Bistability window of a metal surface between ligand poisoning and combustion

1. Statement

A metal surface is exposed to a precursor, which leaves carbon-containing ligand fragments on it, and to O₂, which dissociates on pairs of vacant sites and burns the fragments. Three positive rates describe the exposure: the supply a of fragments and the supply b of oxygen atoms, both per site of a vacant surface, and the desorption rate constant d of a fragment. Under the premises of Section 2 the carbon-free fraction v of the sites obeys

dv/dt = f(v) = −a v + b v² + d·(1 − v)   (1)

as long as fragments are present, that is, for v < 1. Once v = 1, surplus oxygen accumulates as adsorbed atoms and v rises no further. A product that begins with the rate d is written with a dot, to keep it apart from a differential.

Let d < b, and define

a₁ = 2√(bd) − d,   Δ = (a + d)² − 4bd,   v± = (a + d ± √Δ)/(2b).   (2)

The surface has two stable steady states if and only if

2√(bd) − d < a < b.   (3)

In the poisoned state the carbon-free fraction is v₋ and no oxygen is adsorbed. In the burning state v = 1, oxygen covers the fraction 1 − a/b of the sites, and every fragment that is adsorbed is burnt. There are three regimes.

(i) Below the window, a < a₁, every initial surface becomes carbon-free in a finite time and remains so. It tends to the burning state.

(ii) Inside the window, a₁ < a < b, a surface that starts with v < v₊ tends to the poisoned state, and one that starts with v > v₊ tends to the burning state. The threshold v₊ is an unstable steady state.

(iii) Above the window, a > b, the surface tends to the poisoned state.

One initial condition is excepted from the final states named here. A surface completely covered by oxygen has no vacant site and stays as it is; it is carbon-free and is an unstable steady state in all three regimes.

The window has the width (√b − √d)². For d ≥ b there is no bistability at any fragment supply.

2. Premises

The result holds for a surface with the following five properties.

P1. The surface is uniform and has N equivalent sites per unit area. Each site is vacant, holds one fragment, or holds one oxygen atom. The fragment coverage is x, the oxygen coverage is y, the vacant fraction is s = 1 − x − y, and the carbon-free fraction is v = 1 − x. The adsorbates are randomly mixed, so two neighbouring sites are both vacant with probability s². The coverages follow deterministic rate equations. Deposited metal atoms renew the surface without changing N or the coverages.

P2. The gases are ideal, have Maxwell velocity distributions at the surface temperature T, and are kept at constant pressures. A gas of pressure p and molecular mass M then strikes the surface with the Hertz–Knudsen flux p/√(2πM k_B T), where k_B is Boltzmann's constant.

P3. A precursor molecule sticks with probability σs and hands n fragments and m metal atoms to the surface. An O₂ molecule needs two neighbouring vacant sites, sticks with probability σₒs², and gives two adsorbed atoms. With p and M for the precursor and pₒ and Mₒ for O₂, fragments arrive at the rate a s per site and oxygen atoms at the rate b s², where

a = nσp/[N√(2πM k_B T)],   b = 2σₒpₒ/[N√(2πMₒ k_B T)].   (4)

P4. Fragments desorb at the rate d·x per site, with a rate constant that is independent of coverage,

d = ν exp(−E/(k_B T)).   (5)

Here ν is the prefactor and E the desorption barrier. Oxygen neither desorbs nor enters the metal.

P5. One fragment and one oxygen atom combine to a product that leaves the surface at once, as in CO + O → CO₂. The reaction is instantaneous, so fragments and oxygen do not coexist on the surface: xy = 0. An initial state that contains both is taken after the less abundant species has been consumed. Section 7 replaces this premise by a finite reaction rate.

3. Reduction to one equation

Let r be the number of reaction events per site and unit time. Adding the gains and losses of P3 to P5 gives the two balances

dx/dt = a s − d·x − r,   (6)

dy/dt = b s² − r.   (7)

Each reaction event removes one fragment and one oxygen atom, so it leaves y − x unchanged. We therefore introduce

u = 1 − x + y,   0 ≤ u ≤ 2.

Subtracting (6) from (7) eliminates r:

du/dt = −a s + b s² + d·x.   (8)

By P5 at least one of x and y is zero, so u fixes both coverages. There are two cases.

On the carbon side, u ≤ 1, the oxygen coverage is zero. Then u = v = s and x = 1 − v, and (8) becomes du/dt = f(u), which is (1). With y held at zero, (7) gives r = b s²: each oxygen atom that adsorbs removes one fragment. This is the origin of the cleaning term b v².

On the oxygen side, u ≥ 1, the fragment coverage is zero. Then v = 1, u = 1 + y and s = 2 − u, and (8) becomes du/dt = s(b s − a). Because ds/dt = −du/dt on this side,

ds/dt = s(a − b s).   (9)

With x held at zero, (6) gives r = a s: each fragment that adsorbs removes one oxygen atom.

The two cases combine into a single equation du/dt = F(u), with

F(u) = f(u) for 0 ≤ u ≤ 1,
F(u) = (2 − u)[b(2 − u) − a] for 1 ≤ u ≤ 2.   (10)

Both expressions equal b − a at u = 1. Hence F is continuous, and being made of two polynomials on a bounded interval it has a bounded slope. By the Picard–Lindelöf theorem each initial value then has a unique solution, and a solution that starts away from a zero of F cannot reach or cross that zero in a finite time. Since F(0) = d > 0 and F(2) = 0, no solution leaves the interval from 0 to 2.

Between two zeros F keeps its sign, so u(t) is monotonic. It is also bounded and therefore converges. Its limit is a zero of F, because otherwise the speed would stay finite near the limit and u would pass it. This gives the rule used below: u moves in the direction given by the sign of F and tends to the nearest zero in that direction. A steady state is called stable when all neighbouring states tend to it, which is the case when F is positive just below it and negative just above it.

4. The steady states

Carbon side. Collecting powers of v and completing the square gives

f(v) = b v² − (a + d)v + d = [(2b v − a − d)² − Δ]/(4b).   (11)

Real zeros exist when Δ ≥ 0, and they are the values v± of (2). Since a₁ + d = 2√(bd), the discriminant is a difference of two squares and factorises as

Δ = (a − a₁)(a + a₁ + 2d).   (12)

The second factor equals a + d + 2√(bd) and is positive, so Δ has the sign of a − a₁. For a > a₁ the two zeros are distinct. Both are positive, because their sum (a + d)/b and their product d/b are positive. The slope of f is 2b v − a − d, which at the zeros takes the values

f′(v₋) = −√Δ,   f′(v₊) = +√Δ.   (13)

Thus v₋ is stable, with small deviations decaying at the rate √Δ, and v₊ is unstable. A zero of f describes a surface that carries fragments if it lies below 1. Its position relative to 1 is decided with the help of

f(0) = d,   f(1) = b − a.   (14)

Oxygen side. Equation (9) has the zeros s = 0 and s = a/b. The slope of its right-hand side is a − 2b s. At s = 0 the slope is +a, so the complete oxygen layer is unstable. At s = a/b the slope is −a, so this state is stable. It lies within the oxygen side, s < 1, when a < b, and its oxygen coverage is y = 1 − a/b. This is the burning state.

For a < b, F is therefore positive from u = 1 up to the burning state at u = 2 − a/b, and negative between that state and u = 2. For a > b, the factor b s − a is negative for all s ≤ 1, so F is negative for 1 ≤ u < 2.

Order of the edges. From the definition of a₁,

b − a₁ = (√b − √d)²,   a₁ − d = 2√d (√b − √d).   (15)

For d < b both differences are positive, so d < a₁ < b. The interval (3) is therefore not empty, lies at positive supplies, and has the stated width.

5. Proof of the three regimes

Below the window. For a < a₁, (12) gives Δ < 0, and (11) shows that f(v) ≥ −Δ/(4b) > 0 for all v. The carbon-free fraction thus rises at no less than this rate and reaches 1 within the time 4b/(−Δ), whatever its initial value. Because a < a₁ < b, F(1) is positive. The surface passes to the oxygen side, cannot return, and tends to the burning state. This proves (i).

Inside the window. For a₁ < a < b the zeros v± are real and distinct, and f is negative between them and positive outside. By (14), f(1) > 0, so the point 1 lies either below both zeros or above both. Their midpoint is (a + d)/(2b), which is less than 1 because a < b and d < b. Hence

0 < v₋ < v₊ < 1.

Together with the oxygen side this fixes the sign of F on the whole interval:

F > 0 for 0 ≤ u < v₋,
F < 0 for v₋ < u < v₊,
F > 0 for v₊ < u < 2 − a/b,
F < 0 for 2 − a/b < u < 2.

By the rule of Section 3, every u below v₊ tends to v₋, and every u between v₊ and 2 tends to 2 − a/b. This proves (ii).

Above the window. For a > b, (14) gives f(0) > 0 and f(1) < 0, so v₋ < 1 < v₊. The upper zero lies outside the carbon side, and the oxygen side has no burning state. F is positive below v₋ and negative from there up to u = 2, so every u < 2 tends to v₋. This proves (iii).

The edges. At a = a₁ the discriminant vanishes and

f(v) = b[v − √(d/b)]².

The poisoned state and the threshold have merged at v = √(d/b). F is positive on both sides of this point, so a small increase of v carries the surface to the burning state. At a = b,

f(v) = (1 − v)(d − b v).

The poisoned state is at v = d/b, and the threshold has merged with the burning state at u = 1. F is negative on both sides of u = 1, so a small fragment coverage grows until the surface is poisoned. At each edge a single stable state remains, and both inequalities in (3) are strict.

The case d ≥ b. Equation (1) can be rearranged as

f(v) = (b − a)v + (1 − v)(d − b v).   (16)

For d ≥ b and a ≤ b, the first term is not negative and the second is positive for 0 ≤ v < 1. No steady state then carries fragments, and the single stable state is u = 2 − a/b. For a > b the argument for (iii) applies unchanged and gives the single stable state v₋. Bistability therefore requires d < b, which completes the proof of the statement.

6. Consequences

Cleaning time. Below the window put w = √(−Δ). Separating the variables in (1) and using (11), the time needed to go from an initial fraction v₀ to v = 1 is the integral of 4b/[(2b v − a − d)² + w²] over v. The substitution q = 2b v − a − d turns the integrand into 2/(q² + w²), so

τ = (2/w){arctan[(2b − a − d)/w] − arctan[(2b v₀ − a − d)/w]}.   (17)

Let a approach a₁ from below, with v₀ < √(d/b). The numerator in the first arctangent tends to 2b − 2√(bd) > 0, that in the second tends to 2b v₀ − 2√(bd) < 0, and w tends to zero. The expression in braces therefore tends to π. By (12), w²/(a₁ − a) tends to 4√(bd). Hence the cleaning time diverges at the lower edge according to

τ √(a₁ − a) → π/(bd)^(1/4).   (18)

Hysteresis. Let a be varied so slowly that the surface follows a stable state for as long as that state exists. When a is raised from below the window, the surface stays in the burning state while its oxygen coverage 1 − a/b falls. The oxygen is used up at a = b, and v then drops from 1 to d/b. When a is lowered again, the surface stays poisoned. Because the product of the zeros is d/b,

v₋ = 2d/(a + d + √Δ),

which rises as a falls and reaches √(d/b) at a = a₁. Below that supply the surface cleans itself. The two transitions thus occur at the opposite edges of the window, and inside it d/b < v₋ < √(d/b).

The window in terms of oxygen. The inequality a > a₁ is equivalent to (a + d)² > 4bd. By (15) the window also requires a > d. At a fixed fragment supply a > d, condition (3) therefore reads

a < b < (a + d)²/(4d).   (19)

An oxygen supply above the lower bound keeps a burning surface burning. A supply above the upper bound is needed to clean a poisoned one.

Deposition rate. By P3 each adsorbed fragment is accompanied by m/n metal atoms. The deposition rate G, in metal atoms per site and unit time, is therefore (m/n)a s. In the two stable states

G(burning) = (m/n)a²/b,   G(poisoned) = (m/n)a v₋.   (20)

To compare them, write f(v±) = 0 as v±(a − b v±) = d·(1 − v±). Inside the window the right-hand side is positive, so a − b v± > 0 and

v₋ < v₊ < a/b.   (21)

The burning state thus deposits metal faster than the poisoned state, by the factor a/(b v₋). In the poisoned state the fraction b v₋²/(a v₋) = b v₋/a of the adsorbed fragments is burnt, and the rest desorbs.

7. Persistence at a finite reaction rate

Replace the instantaneous reaction of P5 by the rate law r = κxy, with a finite constant κ, and consider steady states with s > 0. Equation (8) still holds, and setting it to zero gives

x = s(a − b s)/d,   y = 1 − s − x = f(s)/d.   (22)

The remaining condition, from (7), is κxy = b s². Inserting (22) and dividing by κs/d² gives the cubic equation

(a − b s) f(s) = b d² s/κ.   (23)

For 1/κ = 0 its roots are v₋, v₊ and a/b. Inside the window they are distinct by (21). By the implicit function theorem each of them continues to a root of (23) for all sufficiently large κ, and tends to its limiting value as κ → ∞.

These roots give admissible coverages. The right-hand side of (23) is positive, so a − b s and f(s) have the same sign. Near v± the first factor is positive by (21). Near a/b the second is positive, because f(a/b) = d·(1 − a/b). Hence x > 0 and y > 0 at all three roots.

For the stability, differentiate the right-hand sides of (6) and (7) with respect to x and y, using s = 1 − x − y. The Jacobian matrix J has the entries

J₁₁ = −a − d − κy,   J₁₂ = −a − κx,
J₂₁ = −2b s − κy,   J₂₂ = −2b s − κx.

Its trace is negative. In its determinant the terms in κ² cancel, leaving

det J = 2bd s + κ[(a + d − 2b s)x + (2b s − a)y].   (24)

A steady state of a two-variable system with negative trace is stable if the determinant is positive, and is a saddle if it is negative. As κ → ∞, det J/κ tends to (1 − v₋)√Δ at the poisoned state, to −(1 − v₊)√Δ at the threshold, and to a(1 − a/b) at the burning state. For every a inside the window (3), the two stable states and the unstable state between them therefore persist at all sufficiently large finite κ.

8. Numerical illustration: CO from Ru₃(CO)₁₂ with O₂ on Ru

Consider a model Ru surface that obeys P1 to P5, with CO as the fragment. Each Ru₃(CO)₁₂ molecule that sticks is assumed to hand all its ligands to the surface, so n = 12 and m = 3. The given conditions are T = 450 K and pₒ = 0.01 Pa, and the molecular masses are M = 639 amu and Mₒ = 32 amu.

The assumed parameters are the site density N = 1.5 × 10¹⁵ cm⁻², the sticking coefficients σ = 0.1 and σₒ = 0.1, the desorption prefactor ν = 10¹³ s⁻¹ and the barrier E = 1.3 eV. All the following numbers belong to this model.

Equations (4) and (5) give

b = 2.93 s⁻¹,   d = 0.0276 s⁻¹,   a/p = 393 s⁻¹ Pa⁻¹.

Since d < b, a window exists. By (3) it extends from a = 0.541 s⁻¹ to a = 2.93 s⁻¹, which corresponds to precursor pressures

0.00138 Pa < p < 0.00745 Pa.

Across the window the carbon-free fraction of the poisoned state falls from 0.0971 at the lower edge to 0.00942 at the upper edge.

At p = 0.003 Pa the supply is a = 1.18 s⁻¹, inside the window. Equation (2) gives v₋ = 0.0243 and v₊ = 0.388. A surface whose initial CO coverage exceeds 0.612 therefore ends poisoned, with a CO coverage of 0.976. One with a smaller initial CO coverage ends in the burning state, free of CO and with an oxygen coverage of 0.597.

By (20) the burning surface gains 0.119 Ru atoms per site and second, and the poisoned surface gains 0.00716, a ratio of 16.6. On the poisoned surface the fraction 0.0603 of the adsorbed CO leaves as CO₂.

Which steady states can this surface take at a given fragment supply? The plot shows the supply a that makes each u < 2 steady, at fixed b = 2.93 s⁻¹ and d = 0.0276 s⁻¹: the falling branch on the left is the poisoned state, the rising branch is the unstable threshold, and the falling branch beyond u = 1 is the burning state. Every supply between the minimum a₁ and the peak b meets all three branches, as a = 1.18 s⁻¹ does at u = 0.0243, 0.388 and 1.60.

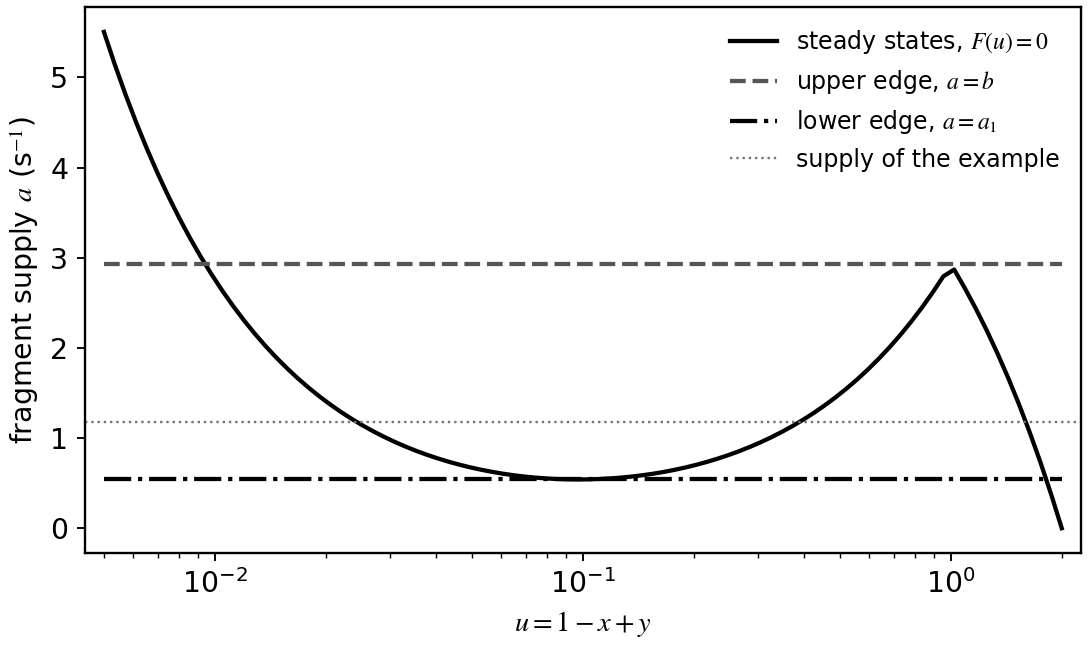

With an assumed finite reaction constant κ = 100 s⁻¹, equations (22) and (23) give a poisoned state with x = 0.976 and y = 1.77 × 10⁻⁵, and a burning state with x = 0.00805 and y = 0.589. The determinant (24) is positive for both, so both are stable.

Return to the instantaneous reaction. At this precursor pressure, (19) shows that the burning state survives down to an O₂ pressure of 0.00403 Pa, whereas a poisoned surface needs more than 0.0451 Pa to clean itself. Alternatively, the O₂ pressure can be kept at 0.01 Pa and the precursor pressure lowered to 0.001 Pa. The supply is then a = 0.393 s⁻¹, below the window, and by (17) a surface fully covered with CO becomes carbon-free after 12.2 s.